# Square-root resolution law at fixed depth of focus

Let a process require a depth of focus $D$ at wavelength $\lambda$. When this requirement sets the numerical aperture, the narrowest printable width is

$$w_D = k_1\sqrt{\frac{\lambda D}{k_2}} .$$

At fixed $D$, $k_1$ and $k_2$, the width falls as the square root of the wavelength: dividing $\lambda$ by four halves $w_D$. The derivation has three parts. The first eliminates the numerical aperture from the two scaling laws for width and focus. The second obtains both scaling laws from a grating model. The third repeats the elimination in that model without assuming small angles.

## Conventions

- $\lambda$ is the vacuum wavelength. The image space has refractive index 1, so $\mathrm{NA}=\sin\theta_{\max}<1$, where $\theta_{\max}$ is the largest angle between an imaging beam and the optical axis.
- $w$ is the width of one line, measured at the wafer. For equal lines and spaces the pitch is $p=2w$.
- Depth of focus means the full range of focus. A depth $F$ extends from $z=-F/2$ to $z=+F/2$ about best focus at $z=0$.
- $D$ is the depth that the process requires. $F(\mathrm{NA})$ is the depth that the lens delivers.

## Premises

1. At a given aperture the narrowest printable width is
$$R(\mathrm{NA})=\frac{k_1\lambda}{\mathrm{NA}} .$$
2. The depth of focus of this narrowest feature is
$$F(\mathrm{NA})=\frac{k_2\lambda}{\mathrm{NA}^2} .$$
3. The factors $k_1$ and $k_2$ are positive and keep their values when $\lambda$ or $\mathrm{NA}$ changes.
4. The aperture can be set anywhere in $0<\mathrm{NA}\le \mathrm{NA}_{\max}$, with $\mathrm{NA}_{\max}<1$.

The task is to make $R(\mathrm{NA})$ as small as possible subject to $F(\mathrm{NA})\ge D$.

## Eliminating the aperture

**Step 1: turn the focus requirement into a bound on NA.** Insert premise 2 into $F\ge D$:

$$\frac{k_2\lambda}{\mathrm{NA}^2}\ge D .$$

Both $\mathrm{NA}^2$ and $D$ are positive, so multiplying by $\mathrm{NA}^2$ and dividing by $D$ keeps the direction of the inequality. Taking the positive root gives

$$\mathrm{NA}\le \mathrm{NA}_D,\qquad \mathrm{NA}_D=\sqrt{\frac{k_2\lambda}{D}} .$$

**Step 2: choose the best allowed aperture.** By premise 1, $R$ decreases as $\mathrm{NA}$ increases. The smallest width therefore belongs to the largest aperture that meets both the focus requirement and the lens limit:

$$\mathrm{NA}_{\rm best}=\min(\mathrm{NA}_{\max},\mathrm{NA}_D).$$

**Step 3: insert it into the width.** Suppose first that $\mathrm{NA}_D\le\mathrm{NA}_{\max}$, so that focus sets the aperture. Then

$$w_D=\frac{k_1\lambda}{\mathrm{NA}_D}
=k_1\lambda\sqrt{\frac{D}{k_2\lambda}}
=k_1\sqrt{\frac{\lambda D}{k_2}} .$$

The last equality uses $\lambda/\sqrt{\lambda}=\sqrt{\lambda}$. This is the stated law.

**Step 4: include the lens limit.** If instead $\mathrm{NA}_D>\mathrm{NA}_{\max}$, the lens sets the aperture and the width is $k_1\lambda/\mathrm{NA}_{\max}$. Because $R$ is a decreasing function, the smaller of two apertures gives the larger of two widths. Both cases are thus contained in

$$w_{\min}=\max\left(\frac{k_1\lambda}{\mathrm{NA}_{\max}},\;k_1\sqrt{\frac{\lambda D}{k_2}}\right).$$

The two entries are equal when $\mathrm{NA}_D=\mathrm{NA}_{\max}$, which happens at the wavelength

$$\lambda_c=\frac{D\,\mathrm{NA}_{\max}^2}{k_2} .$$

For $\lambda>\lambda_c$ the lens limit applies and the width is proportional to $\lambda$. For $\lambda<\lambda_c$ the focus requirement applies and the width is proportional to $\sqrt{\lambda}$. Shortening the wavelength from above $\lambda_c$ to below it therefore takes the process from the linear law to the square-root law.

## Why a square root appears

Start from a process at the focus limit, with width $w_D$ and depth $D$. Multiply the wavelength by a factor $r$, where $0<r<1$, and follow the change in two stages.

| Stage | NA | Width | Depth of focus |
|---|---|---|---|
| Start | $\mathrm{NA}_D$ | $w_D$ | $D$ |
| Wavelength $r\lambda$, same NA | $\mathrm{NA}_D$ | $r\,w_D$ | $r\,D$ |
| Wavelength $r\lambda$, depth restored | $\sqrt r\,\mathrm{NA}_D$ | $\sqrt r\,w_D$ | $D$ |

The second row follows from premises 1 and 2 at fixed $\mathrm{NA}$. It has the full linear gain in width, but its depth $rD$ is below the requirement. To restore the depth, $\mathrm{NA}^2$ must fall by the factor $r$, so $\mathrm{NA}$ falls by $\sqrt r$. This widens the feature by $1/\sqrt r$, and the net factor is $r/\sqrt r=\sqrt r$.

The same statement in differential form comes from the logarithm of the law:

$$\ln w_D=\ln k_1+\tfrac12\ln\lambda+\tfrac12\ln D-\tfrac12\ln k_2 .$$

Hence, at fixed $D$, $k_1$ and $k_2$,

$$\frac{d\ln w_D}{d\ln\lambda}=\frac12 .$$

Two further consequences can be read off:

- Solving the law for $D$ gives $D=k_2w_D^2/(k_1^2\lambda)$. At fixed wavelength, halving the width divides the available depth by four.
- The width is linear in $k_1$. Multiplying $k_1$ by $r$ at fixed $k_2$ changes the width as much as multiplying the wavelength by $r^2$.

## A grating model that yields both premises

Consider a grating of equal lines and spaces with pitch $p=2w$, illuminated coherently at normal incidence. The lens has no aberrations. The electric field points along the lines, so the fields of all diffracted beams are parallel and add as scalars.

**Width.** Diffraction order $n$ travels at the angle given by $\sin\theta_n=n\lambda/p$. An image with period $p$ needs the orders $\pm1$ together with order 0 in this model, and the orders $\pm1$ pass the lens if $\lambda/p\le\mathrm{NA}$. The smallest pitch is $p=\lambda/\mathrm{NA}$, and so

$$w=\frac p2=\frac{\lambda}{2\,\mathrm{NA}},\qquad k_1=\frac12 .$$

This is premise 1. At this pitch the orders $\pm2$ would need $\sin\theta=2\,\mathrm{NA}$ and are blocked, as are all higher orders. Three beams remain.

**Image out of focus.** Let $a_0>0$ be the amplitude of order 0 and $a_1>0$ that of each first order, both real at best focus. Write $\theta$ for the angle of the first orders, so $\sin\theta=\mathrm{NA}$. A beam at angle $\theta$ acquires the phase $2\pi z\cos\theta/\lambda$ over the distance $z$. After removal of the common phase factor $e^{2\pi i z/\lambda}$, the field is

$$E(x,z)=a_0+2a_1e^{-i\varphi}\cos\frac{2\pi x}{p},\qquad
\varphi=\frac{2\pi z}{\lambda}(1-\cos\theta).$$

Its squared modulus is the intensity

$$I=a_0^2+4a_0a_1\cos\varphi\,\cos\frac{2\pi x}{p}+4a_1^2\cos^2\frac{2\pi x}{p} .$$

The last term contains a constant and a component of period $p/2$, because $\cos^2 u=(1+\cos 2u)/2$. The component of period $p$ therefore has the amplitude $4a_0a_1\cos\varphi$. Defocus multiplies it by $\cos\varphi$, whatever the values of $a_0$ and $a_1$.

**Depth.** Count the grating as in focus while the component of period $p$ keeps at least a fraction $C$ of its best-focus amplitude, with $0<C<1$. On the interval around $z=0$ this means $|\varphi|\le\arccos C$, or

$$|z|\le\frac{\lambda\arccos C}{2\pi(1-\cos\theta)} .$$

The full range is twice this bound. With the definition

$$k_2=\frac{2}{\pi}\arccos C$$

and $\cos\theta=\sqrt{1-\mathrm{NA}^2}$, it becomes

$$F=\frac{k_2\lambda}{2\left(1-\sqrt{1-\mathrm{NA}^2}\right)}
=\frac{k_2\lambda}{\mathrm{NA}^2}\cdot\frac{1+\sqrt{1-\mathrm{NA}^2}}{2} .$$

The second form results from multiplying numerator and denominator by $1+\sqrt{1-\mathrm{NA}^2}$. Its last factor tends to 1 as $\mathrm{NA}\to0$. Premise 2 is thus the small-angle form of the model's depth of focus, and premise 3 holds as long as the criterion $C$ is kept.

## The limit without small angles

The model also allows the elimination with its full expression for $F$. The requirement $F\ge D$ now reads

$$1-\sqrt{1-\mathrm{NA}^2}\le u,\qquad u=\frac{k_2\lambda}{2D} .$$

Take $u<1$. Then $\sqrt{1-\mathrm{NA}^2}\ge1-u>0$, and squaring both positive sides keeps the inequality:

$$\mathrm{NA}^2\le1-(1-u)^2=2u\left(1-\frac u2\right)=\frac{k_2\lambda}{D}(1-q),\qquad q=\frac u2=\frac{k_2\lambda}{4D} .$$

The width again decreases with $\mathrm{NA}$, so the best aperture is the upper bound, provided the lens reaches it. Inserting it into $w=k_1\lambda/\mathrm{NA}$ gives

$$w_D^{\rm full}=\frac{k_1}{\sqrt{1-q}}\sqrt{\frac{\lambda D}{k_2}} .$$

Since $0<q<1/2$, this width is larger than the square-root law states, and the aperture is smaller. As $\lambda/D\to0$, $q$ tends to 0 and the ratio of the two widths tends to 1.

The wavelength exponent follows from the logarithm. Because $q$ is proportional to $\lambda$, $dq/d\ln\lambda=q$, and

$$\frac{d\ln w_D^{\rm full}}{d\ln\lambda}
=\frac12+\frac12\,\frac{q}{1-q}
=\frac{1}{2(1-q)} .$$

The exponent lies between $1/2$ and 1 and tends to $1/2$ as $\lambda/D\to0$. The square-root law is therefore the small-angle limit of the model at fixed depth of focus.

## Illustration: i-line with a fixed focus budget

Take $\lambda=$ 365 nm and a required depth $D=$ 1000 nm. The grating model supplies $k_1=1/2$. Its focus criterion is an assumed $C=$ 0.5, which gives $k_2=$ 0.667. The lens has an assumed limit $\mathrm{NA}_{\max}=$ 0.6. All results below belong to this model.

**Which limit applies?** The crossover wavelength is $\lambda_c=$ 540 nm. The i-line wavelength is shorter, so the focus requirement sets the aperture.

The line width set by each of the two limits is plotted against wavelength, with $D=$ 1000 nm, $k_1=1/2$, $k_2=$ 0.667 and $\mathrm{NA}_{\max}=$ 0.6 held fixed. The higher curve at each wavelength gives $w_{\min}$: the square-root curve to the left of $\lambda_c$, where the i-line lies, and the straight line to the right.

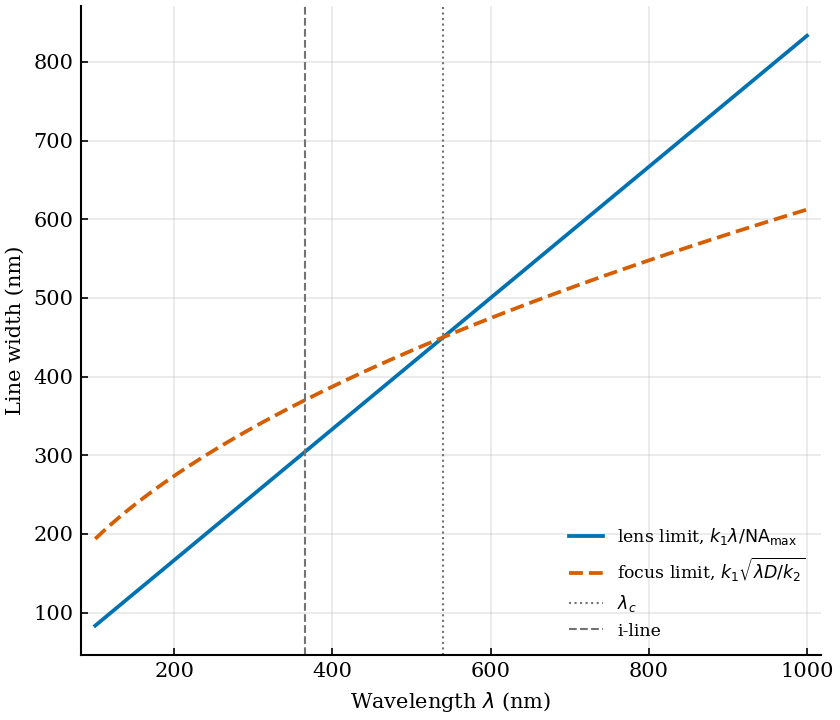

**Aperture and width.** Step 1 gives $\mathrm{NA}_D=$ 0.493, and step 3 gives $w_D=$ 370 nm.

**A shorter wavelength.** Now change the wavelength to 248 nm and keep $D$, $k_1$ and $k_2$. This wavelength also lies below $\lambda_c$. The table lists the small-angle law and the full-angle result for both wavelengths.

| Quantity | At 365 nm | At 248 nm |
|---|---|---|
| NA, square-root law | 0.493 | 0.407 |
| Width, square-root law (nm) | 370 | 305 |
| NA, full angles | 0.478 | 0.398 |
| Width, full angles (nm) | 382 | 311 |

By the square-root law the width shrinks by 17.6 %, while the wavelength shrinks by 32.1 %. Keeping the aperture at its i-line value would give a width of 251 nm, but by premise 2 the depth of focus would then be 679 nm, which is less than the required 1000 nm.

With full angles, the i-line width is 3.19 % larger than the square-root law gives, and the local wavelength exponent is 0.532 instead of $1/2$.